\section*{Minimum temperature for a diffused layer: a unit error and its repair}

\textbf{The first attempt below is wrong.} It divides an activation energy in electronvolts by Boltzmann's constant in joules per kelvin and reads the quotient as a temperature in kelvin.

\subsection*{Model and question}

We treat a model of boron diffusion in 6H-SiC. The crystal fills the half-space $z>0$ and is initially undoped. A source holds the surface concentration at $C_s$ for a time $t$ at a constant absolute temperature $T$, and no dopant moves before or after this anneal. The diffusivity is independent of depth and concentration and obeys
\begin{equation}
D = D_0 \exp\left(-\frac{E}{kT}\right), \tag{1}
\end{equation}
where $k$ is Boltzmann's constant and $D_0$ and $E$ are positive constants. We assume $D_0$ = 10 cm$^2$/s and an activation energy per atom of $E$ = 5 eV. These are round model parameters, so the results belong to the model and not to the real material.

With these initial and boundary conditions, Fick's second law, $\partial C/\partial t = D\,\partial^2 C/\partial z^2$, has the solution
\begin{equation}
C(z,t) = C_s \operatorname{erfc}(z/\ell), \qquad \ell = 2\sqrt{Dt}. \tag{2}
\end{equation}
At the characteristic depth $\ell$ the concentration is 0.157 times $C_s$. We want the lowest temperature at which $\ell$ reaches $x$ = 500 nm within $t$ = 3600 s.

\subsection*{The attempt (wrong)}

Setting $\ell = x$ gives the required diffusivity,
\begin{equation}
D_{\mathrm{req}} = \frac{x^2}{4t}, \tag{3}
\end{equation}
which is 1.74 × 10⁻¹³ cm$^2$/s. By (1), the ratio $E/kT$ must then equal
\begin{equation}
\Lambda = \ln\frac{D_0}{D_{\mathrm{req}}} = \ln\frac{4D_0t}{x^2}, \tag{4}
\end{equation}
which is 31.68. Now we take the bare numbers $\tilde E$ = 5.0 for the energy and $\tilde k$ = 1.381 × 10⁻²³ for Boltzmann's constant and write
\begin{equation}
T_{\mathrm{w}} = \frac{\tilde E}{\tilde k\,\Lambda}\ \mathrm{K} \qquad \text{(wrong)}. \tag{5}
\end{equation}
The wrong answer is $T_{\mathrm{w}}$ = 1.14 × 10²² K.

\subsection*{The symptom}

The answer contradicts the step before it. Since $\Lambda>1$, the condition $E/kT=\Lambda$ requires a thermal energy below $E$. Yet $kT_{\mathrm{w}}$ is 9.85 × 10¹⁷ eV, which is 1.97 × 10¹⁷ times $E$.

Substituting back with consistent units confirms the failure. The ratio $E/kT_{\mathrm{w}}$ is 5.08 × 10⁻¹⁸, so the exponential in (1) rounds to 1 and $\ell$ takes its infinite-temperature value $2\sqrt{D_0t}$. That is 3.79 m, against a target of 500 nm.

Substituting back with the same bare numbers hides the mistake: the exponent comes out as $-\Lambda$ by construction, and the target depth reappears.

\subsection*{The faulty line}

Equations (3) and (4) are sound; the fault is in (5). The bare numbers stand for $E=\tilde E\ \mathrm{eV}$ and $k=\tilde k\ \mathrm{J/K}$. With the units kept,
\begin{equation}
\frac{E}{k\Lambda} = \frac{\tilde E}{\tilde k\,\Lambda}\,\frac{\mathrm{eV}}{\mathrm{J}}\ \mathrm{K}. \tag{6}
\end{equation}
The ratio eV/J is a pure number, 1.602 × 10⁻¹⁹, and (5) replaces it by 1. The attempt has therefore solved the problem for a barrier of 5.0 joules per atom.

\subsection*{The mended derivation}

The layer is deep enough when $\ell\ge x$. Squaring this condition and inserting (1) gives
\begin{equation}
4D_0t\,\exp\left(-\frac{E}{kT}\right)\ge x^2
\quad\Longleftrightarrow\quad
\frac{E}{kT}\le\Lambda. \tag{7}
\end{equation}
The ratio $E/kT$ is positive, so no finite temperature suffices if $4D_0t\le x^2$. For $4D_0t>x^2$ we have $\Lambda>0$, and (7) becomes
\begin{equation}
T\ge T_{\min}=\frac{E}{k\ln(4D_0t/x^2)}, \tag{8}
\end{equation}
with $E$ and $k$ expressed in the same energy unit.

In electronvolts we use $k$ = 8.617 × 10⁻⁵ eV/K. In joules we use $E$ = 8.011 × 10⁻¹⁹ J with $k$ in J/K. Both routes give $T_{\min}$ = 1831 K. The thermal energy is now 0.158 eV, below $E$ as required, and (1) and (2) return the depth 500 nm.

Multiplying the anneal time by $n\ge1$ adds $\ln n$ to $\Lambda$, so
\begin{equation}
\frac{T_{\min}(nt)}{T_{\min}(t)}=\frac{\Lambda}{\Lambda+\ln n}. \tag{9}
\end{equation}
A longer anneal thus lowers the required temperature through the logarithm of the time. A tenfold time saves 124 K in the model. Lowering the absolute temperature by one tenth requires $\ln n=\Lambda/9$, an anneal 33.8 times as long.

\subsection*{Size of the error}

Dividing (5) by (6) gives
\begin{equation}
\frac{T_{\mathrm{w}}}{T_{\min}}=\frac{1\ \mathrm{J}}{1\ \mathrm{eV}}. \tag{10}
\end{equation}
The wrong temperature is too high by a factor of 6.242 × 10¹⁸, whatever the values of $D_0$, $E$, $x$ and $t$ with $\Lambda>0$. For the model layer:

\begin{center}
\begin{tabular}{lll}
\hline
Anneal time & $T_{\min}$ (K) & $T_{\mathrm{w}}$ (K, wrong) \\
\hline
$t$ & 1831 & 1.14 × 10²² \\
$10\,t$ & 1707 & 1.07 × 10²² \\
$100\,t$ & 1599 & 9.98 × 10²¹ \\
\hline
\end{tabular}
\end{center}

The constant factor cancels in the ratio of two temperatures from the same column, so both columns obey (9). A check of the scaling with time therefore cannot expose this slip, whereas comparing $kT$ with $E/\Lambda$ in one energy unit does.

Comparing the depth $\ell$ from (1) and (2) with the target $x$ = 500 nm also separates the two answers, as the plot against temperature shows for $D_0$ = 10 cm$^2$/s, $E$ = 5 eV and $t$ = 3600 s. The depth rises steeply, crosses the target at $T_{\min}$ = 1831 K and levels off once $kT$ exceeds $E$. The wrong temperature $T_{\mathrm{w}}$ lies far out on the plateau, where $\ell$ has its limiting value $2\sqrt{D_0t}$ = 3.79 m.

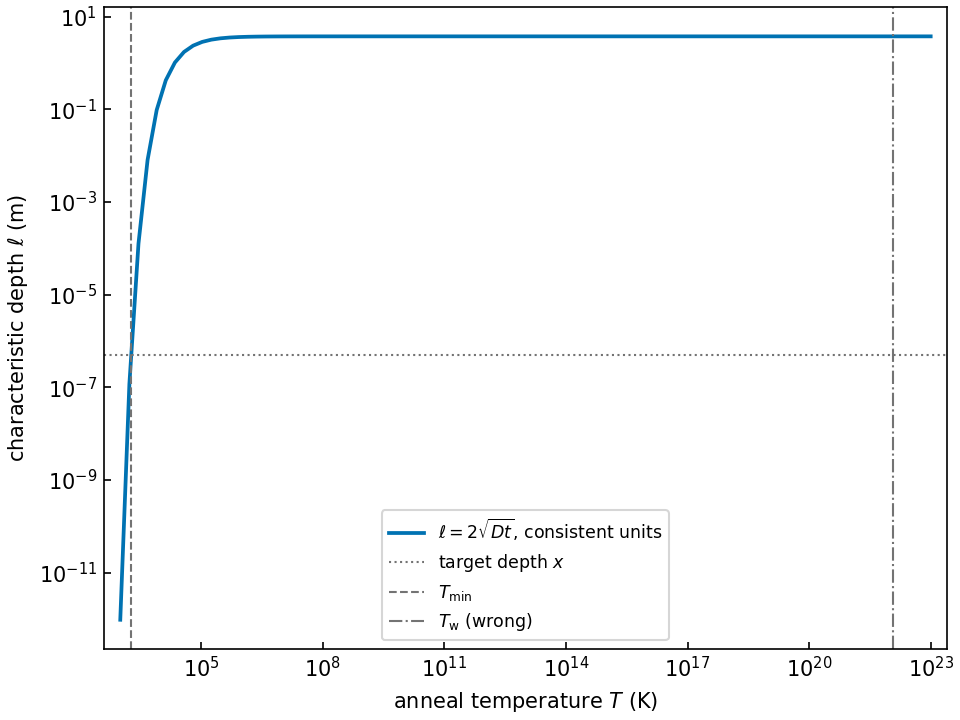

